**Choosing growth conditions for a dopant pileup.** A silicide that rejects dopant pushes a boron-rich layer ahead of it into the silicon. Slow growth widens this layer and raises its dose, but the interface peak then needs more consumed silicon to approach its steady value. The peak and time limits therefore set minimum speeds, while the dose limit sets a maximum.

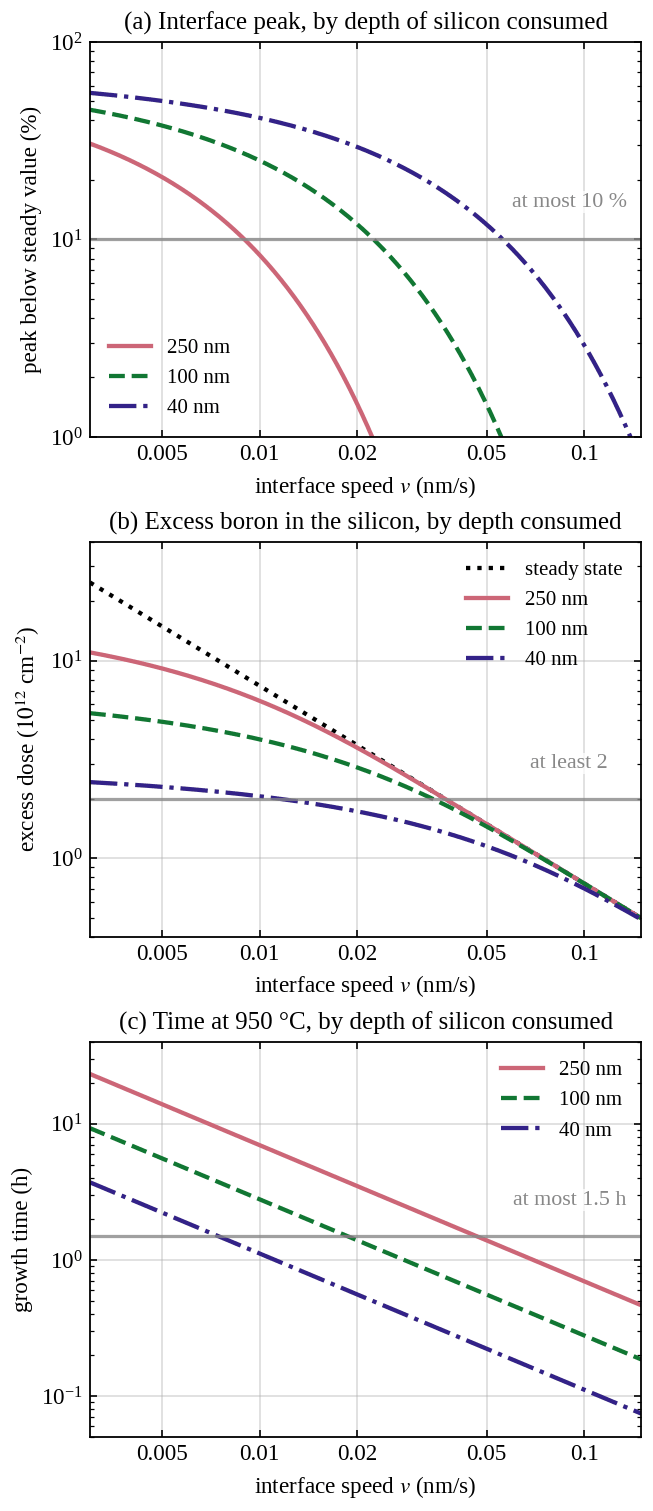

The example is a constant-diffusivity model of CoSi₂ growing into silicon with $10^{18}$ boron atoms per cm³, with an assumed silicide-to-silicon concentration ratio of 0.3 at the interface. Of the three depths, only 100 nm meets all the grey limits. Its usable speeds lie between the green crossings in (a) and (b); 0.03 nm/s is a suitable setting and takes $100/0.03 \approx 3300$ s. At 40 nm the peak and dose limits conflict; at 250 nm, dose and time do.

The dotted line in (b) also caps the depth. Its crossing with the dose limit gives the highest admissible speed, which multiplied by 5400 s allows about 200 nm.

These choices require boron to stay immobile in the silicide. With complete mixing there, a 100 nm reaction would need about 0.063 nm/s to bring the peak within 10% of its steady value, too fast for the required dose.